# Mask share of particles in a sealed pod: the stirred formula misapplied to still gas

Particles released in a sealed carrier end up on its inner surfaces. A share $f$ of them lands on the face to be protected, which is the top of a wafer in a wafer carrier and the top of a photomask in the pod treated here. The attempt in section 2 takes a pod whose gas is at rest and finds this share, and the clearing time, from the exponential decay of a stirred volume. **That attempt is wrong, and so are both of its answers.**

## 1. The model and two questions

### The pod

The pod is a closed box with a square floor of assumed side $L$ = 200 mm and an assumed inner height $H$ = 30 mm. It holds a horizontal square mask of assumed side $a$ = 150 mm and assumed thickness $b$ = 6 mm, clear of the side walls. The gap between the mask and the lid is assumed to be $h_1$ = 4 mm, which leaves $h_2=H-h_1-b$ under the mask. The supports are given no area and no volume, and the coordinate $z$ points upward from the floor.

The gas divides into three vertical columns. Each stands on an upward-facing surface of area $A_j$ and reaches up a height $h_j$ to the first solid above it.

| Column $j$ | Stands on | Capped by | Area $A_j$ (cm²) | Height $h_j$ (mm) |
|---|---|---|---|---|
| 1 | top of the mask | lid | 225 | 4 |
| 2 | floor under the mask | underside of the mask | 225 | 20 |
| 3 | floor around the mask | lid | 175 | 30 |

Here $A_1=A_2=a^2$, $A_3=L^2-a^2$ and $h_3=H$. The subscript w marks the protected face, so $A_w=A_1$. The gas volume, the total upward-facing area and the mean column height are

$$V=\sum_j A_jh_j=L^2H-a^2b,\qquad A_\uparrow=\sum_j A_j=L^2+a^2,\qquad \bar h=\frac{V}{A_\uparrow}.\tag{1}$$

Their values are $V$ = 1065 cm³, $A_\uparrow$ = 625 cm² and $\bar h$ = 17.0 mm.

### The particles

The particles are spheres of diameter $d$ = 200 nm, standing in for alumina with an assumed density $\rho$ = 4000 kg/m³. The gas has an assumed viscosity $\mu$ = 1.8 × 10⁻⁵ Pa s, and the Stokes drag is divided by an assumed Cunningham factor $C$ = 1.9. The temperature is $T$ = 295 K, and the acceleration of gravity is $g$ = 9.8 m/s². All results on this page belong to this model and are not data on alumina or on a real pod.

A sphere has mass $m=\pi\rho d^3/6$ and mobility $B=C/(3\pi\mu d)$, its velocity per unit force. The balance of weight and drag gives the settling speed $v$, and the Einstein relation gives the diffusion coefficient $D$:

$$v=mgB=\frac{\rho d^2gC}{18\mu},\qquad D=k_BTB.\tag{2}$$

In the model $v$ = 9.20 µm/s and $D$ = 2.28 × 10⁻¹⁰ m²/s.

### Premises

1. The gas is at rest and at uniform temperature.
2. The particles are uncharged, do not interact, and move as points without inertia or buoyancy.
3. A particle stays on the first surface it touches.
4. At $t=0$, $N_0$ = 1000 particles are spread uniformly through the gas, at concentration $n_0=N_0/V$, and none are added later. Counts are expectation values.
5. Brownian motion is switched off until section 7.

With $N(t)$ particles airborne at time $t$, the airborne fraction is $S=N/N_0$. We ask for the final share $f$ on the top of the mask, and for the clearing time at which $S$ has fallen to $\varepsilon$ = 0.001.

## 2. The attempt (wrong)

**Line W1.** Surface $i$ takes up particles at the rate $v_iA_in_i$, where $n_i$ is the concentration in the gas next to it and $v_i$ is its deposition velocity. Under settling, $v_i=v$ on the three upward-facing surfaces, and $v_i=0$ on vertical and downward-facing ones. The pod is sealed, so

$$\frac{dN}{dt}=-\sum_i v_iA_in_i.\tag{3}$$

**Line W2.** The particles start out evenly spread, so we put $n_i(t)=N(t)/V$ at every surface and at all times.

**Line W3.** Equation (3) then becomes a first-order decay, with the solution

$$S_{\rm mix}(t)=e^{-t/\tau},\qquad \frac1\tau=\frac{\sum_i v_iA_i}{V}.\tag{4}$$

**Line W4.** The number on the protected face is the time integral of its uptake $v_wA_wN/V$:

$$N_w(t)=N_0f_{\rm mix}\left(1-e^{-t/\tau}\right),\qquad f_{\rm mix}=\frac{v_wA_w}{\sum_i v_iA_i}.\tag{5}$$

The volume has cancelled from the final share.

**Line W5.** With the deposition velocities of W1, $\tau=\bar h/v$ = 30.9 min and $f_{\rm mix}=A_w/A_\uparrow$. Setting (4) equal to $\varepsilon$ gives the clearing time $t_{\rm mix}=\tau\ln(1/\varepsilon)$.

> **Wrong answers.** The mask collects 36 % of the release, or 360 particles, and the pod takes 213 min to clear.

## 3. The symptom

**Particles outlast the longest possible fall.** Under the premises, every particle descends at the speed $v$, and none has farther to go than $H$. The gas is therefore empty at $H/v$ = 54.4 min. At that moment (4) still has 17.2 % of the particles airborne. Each of them would have had to start above the lid.

**The mask collects more than lies above it.** A particle that falls vertically reaches the top of the mask if and only if it starts in column 1. That column initially holds $n_0A_1h_1$ = 84.5 particles, yet the attempt puts 360 on the mask. The premises contain no sideways motion that could supply the difference.

A limit shows the second contradiction without any numbers. Lower the lid until $h_1\to0$, leaving the mask and the floor where they are. No gas remains above the mask, so nothing can fall on it. Since no upward-facing area has changed, (5) predicts the same share as before.

The attempt does pass two other checks. Its shares add up to one over all surfaces, and its initial loss rate $n_0vA_\uparrow$ is correct, because the concentration is uniform at $t=0$. Neither particle conservation nor the initial slope can therefore reveal the error.

## 4. The faulty line

**The fault is in W2**, which turns an initial condition into a statement about all times. Line W1 is a particle balance, and W3 to W5 follow correctly from W1 and W2.

In still gas all particles move down together. A clear layer of thickness $vt$ opens under the cap of each column, while the concentration below that layer stays at $n_0$. The mean $N/V$ falls because the occupied region shrinks, whereas a surface collects according to the concentration next to it.

At the mask this concentration is $n_0$ until $t_1=h_1/v$ = 7.25 min, and zero afterwards. The attempt replaces that step by a smooth decay, which stands at 79.1 % of $n_0$ at $t_1$ and goes on feeding the mask from a gap that is already empty.

### What W2 would require

To find the process that W2 describes, let the particles settle for an interval $\Delta t$ with $v\Delta t\le h_1$, so that even the shortest column is not exhausted early. Then redistribute the survivors uniformly through the whole pod, and repeat.

In each interval the particles within $v\Delta t$ of an upward-facing surface land. They are a fraction $A_\uparrow v\Delta t/V=\Delta t/\tau$ of those airborne, and the mask takes the fraction $A_wv\Delta t/V$. The airborne fraction after $k$ intervals and the final share are

$$S=\left(1-\frac{\Delta t}{\tau}\right)^k,\qquad f=\frac{A_wv\Delta t}{V}\sum_{k=0}^{\infty}\left(1-\frac{\Delta t}{\tau}\right)^k=\frac{A_w}{A_\uparrow}.\tag{6}$$

With $\Delta t=t/k$ and $k\to\infty$, the first expression tends to $e^{-t/\tau}$. Both results of the attempt are thus recovered by continual remixing, which lifts particles back into the cleared layers and carries them from columns 2 and 3 into the gap above the mask. Premise 1 excludes that transport.

Equations (4) and (5) are the correct results for a **well-mixed** sealed carrier, with permanent sticking and constant deposition velocities defined relative to the bulk concentration $N/V$. In such a carrier, at fixed $v_i$ and $A_i$, the volume sets the decay time and drops out of the share.

## 5. The mended derivation

We keep the balance (3) and replace W2 by a solution for the concentration. The particle flux is $-vn$ along $z$ and zero horizontally, so the columns exchange no particles. Let $\zeta$ be the height above the base of column $j$. Conservation of particles within the column reads

$$\frac{\partial n}{\partial t}-v\frac{\partial n}{\partial\zeta}=0,\qquad 0<\zeta<h_j.\tag{7}$$

The initial value is $n_0$. No particles enter through the cap, so $n=0$ at $\zeta=h_j$ for $t>0$.

Any function of $\zeta+vt$ satisfies (7), which means that $n$ is constant along each falling trajectory. Traced backward, the trajectory through $(\zeta,t)$ either starts in the gas at the height $\zeta+vt$ or meets the cap. Hence

$$n(\zeta,t)=\begin{cases}n_0,&\zeta+vt<h_j,\\ 0,&\zeta+vt>h_j.\end{cases}\tag{8}$$

### Airborne fraction

Integrating (8) over each column and dividing by $N_0=n_0V$ gives

$$S_{\rm still}(t)=\frac1V\sum_j A_j\max(h_j-vt,\,0).\tag{9}$$

This curve consists of straight segments, with a kink at each time $t_j=h_j/v$ at which a column runs empty. The gap above the mask empties at $t_1$ = 7.25 min, the gap below it at $t_2$ = 36.3 min, and the outer column at $t_3$ = 54.4 min. From $t_3$ onward $S_{\rm still}=0$, which removes the first contradiction of section 3.

### Share on the mask

The mask takes up particles at the constant rate $vA_wn_0$ until $t_1$, and none afterwards. Therefore

$$N_w(t)=n_0A_w\min(vt,\,h_1),\qquad f_{\rm still}=\frac{A_wh_1}{V}.\tag{10}$$

The share is the fraction of the gas volume that lies directly above the mask. It equals the initial content of column 1 and vanishes as $h_1\to0$, which removes the second contradiction.

The speed $v$ has cancelled from $f_{\rm still}$, so particles of any diameter and density give the same share under these premises. The volume has not cancelled: adding gas space away from the mask lowers the share of a given release. If the uniform start of premise 4 is dropped, the share is the fraction of particles that start in column 1. It is then one for a release wholly above the mask and zero for a release wholly beneath it.

### Clearing time

At $t_2$ the airborne fraction is $A_3(H-h_2)/V$ = 0.164, which exceeds $\varepsilon$. The target is therefore reached on the last segment of (9), where $A_3(H-vt)/V=\varepsilon$ gives

$$t_{\rm still}=\frac1v\left(H-\frac{\varepsilon V}{A_3}\right).\tag{11}$$

> **Mended answers.** The mask collects 8.45 % of the release, or 84.5 particles, and the pod clears in 54.3 min.

### One formula for both pods

Define the exposure of surface $i$ as $E_i=\int_0^\infty n_i\,dt$. Integrating (3) until the gas is empty gives $N_0=\sum_i v_iA_iE_i$, so

$$f=\frac{v_wA_wE_w}{\sum_i v_iA_iE_i}.\tag{12}$$

In the well-mixed pod every surface has the exposure $n_0\tau$, which cancels and leaves (5). In the still pod the base of column $j$ has $E_j=n_0h_j/v$, and (12) becomes (10). The area-weighted mean of these three exposures is $n_0\bar h/v=n_0\tau$. The attempt thus assigned the pod's mean exposure to the mask, whose own exposure is set by the gap above it.

## 6. The size of the error

The table compares (4) and (5) with (9) and (10). The four columns on the right are percentages of $N_0$.

| Time | Minutes | Airborne, wrong | Airborne, mended | On mask, wrong | On mask, mended |
|---|---|---|---|---|---|
| $t_1$ | 7.25 | 79.1 | 76.5 | 7.53 | 8.45 |
| $t_2$ | 36.3 | 30.9 | 16.4 | 24.9 | 8.45 |
| $t_3$ | 54.4 | 17.2 | 0 | 29.8 | 8.45 |
| $2t_3$ | 109 | 2.96 | 0 | 34.9 | 8.45 |
| final | – | 0 | 0 | 36 | 8.45 |

At $t_1$ the attempt has too few particles on the mask, because it has diluted a concentration that in fact stayed at $n_0$. After $t_1$ it adds a further 28.5 % of the release, when the correct addition is zero.

The mended airborne curve reaches zero at $t_3$ after three straight segments, while the wrong one starts with the same slope and trails off exponentially. The plot shows these two curves, (9) and (4), together with the numbers on the mask, (10) and (5), all as percentages of $N_0$ for the model pod with $h_1$ = 4 mm and $v$ = 9.20 µm/s. The mended share on the mask stops at 8.45 % at $t_1$, whereas the wrong one keeps rising toward 36 %.

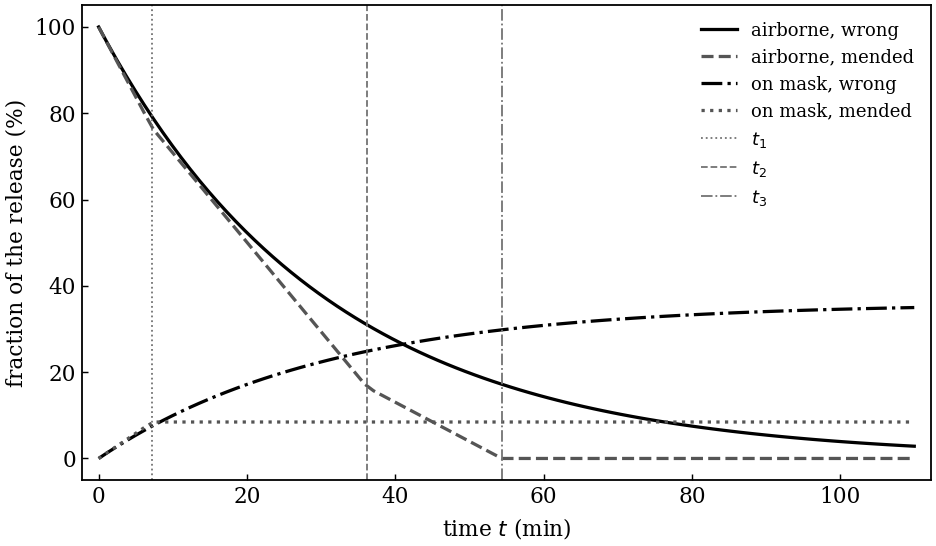

The ratios of the wrong answers to the mended ones are

$$\frac{f_{\rm mix}}{f_{\rm still}}=\frac{\bar h}{h_1},\qquad \frac{t_{\rm mix}}{t_{\rm still}}=\frac{\bar h\,\ln(1/\varepsilon)}{H-\varepsilon V/A_3}.\tag{13}$$

In the model pod **the share is too large by a factor of 4.26, and the clearing time is too long by a factor of 3.93.** Neither ratio contains $v$, so neither depends on the assumed density, viscosity or Cunningham factor. The time ratio grows without bound as $\varepsilon\to0$, since $t_{\rm still}$ cannot exceed $H/v$.

The error in the share has no fixed sign. Mount the mask lower, so that the two gaps are interchanged and 20 mm of gas lies above it. The volume and the areas are unchanged, and the attempt still gives 36 %, but the still-gas share rises to 42.3 %. The stirred formula is therefore no upper bound on the contamination of the mask. For $h_1=\bar h$ the two shares coincide, so agreement in the share does not show that a pod is mixed.

## 7. The error with Brownian motion included

We now let the particles diffuse with the coefficient $D$ of (2), keeping premises 1 to 4. Diffusion and settling together define the length

$$\ell=\frac Dv=\frac{k_BT}{mg},$$

which is 24.8 µm in the model. For a particle that starts at height $z$, the probability $p(z)$ of reaching one level before another obeys the backward Kolmogorov equation for a constant downward drift $v$:

$$D\,p''-v\,p'=0.\tag{14}$$

Its solutions are combinations of a constant and $e^{z/\ell}$.

### Loss to the lid

Take a laterally unbounded gap of height $h_1$, with $\zeta$ measured from its base. The probability of touching the lid first has $p(0)=0$ and $p(h_1)=1$, so $p=(e^{\zeta/\ell}-1)/(e^{h_1/\ell}-1)$. Its average over a uniform start is

$$\bar p=\frac{\ell}{h_1}-\frac{1}{e^{h_1/\ell}-1}.\tag{15}$$

In such a gap, diffusion diverts 0.620 % of the particles to the lid, and the rest land on the base.

### Upper bound on the share

For the full pod, edges included, a particle must reach the plane $z_w=H-h_1$ in order to land on the top of the mask. For a free particle starting below that plane, the solution of (14) that equals one at $z_w$ and vanishes far below is $p=e^{(z-z_w)/\ell}$. Capture by other surfaces cannot raise this probability.

Count every particle that starts above the plane as a hit, and use the fact that the horizontal cross-section of the gas is at most $L^2$. Then

$$f\le\frac{L^2}{V}\left(h_1+\int_{-\infty}^{z_w}e^{(z-z_w)/\ell}\,dz\right)=\frac{L^2(h_1+\ell)}{V}.\tag{16}$$

The bound is 15.1 %, which lies below the 36 % of the attempt.

### Upper bound on the clearing time

Until it is captured, a particle follows a free path. At time $t$ the height on such a path is Gaussian, with mean $z_0-vt$ and variance $2Dt$, where the starting height satisfies $z_0\le H$. A particle that is still airborne must be above the floor, so the Gaussian tail at positive heights bounds the airborne fraction:

$$S(t)\le\frac12\,\operatorname{erfc}\!\left(\frac{vt-H}{\sqrt{4Dt}}\right).\tag{17}$$

The right side falls to $\varepsilon$ at 61.7 min, and the pod has cleared by then, against the 213 min of the attempt. With Brownian motion included, the stirred formula still overstates the share in the model pod by a factor of at least 2.38, and the clearing time by a factor of at least 3.4.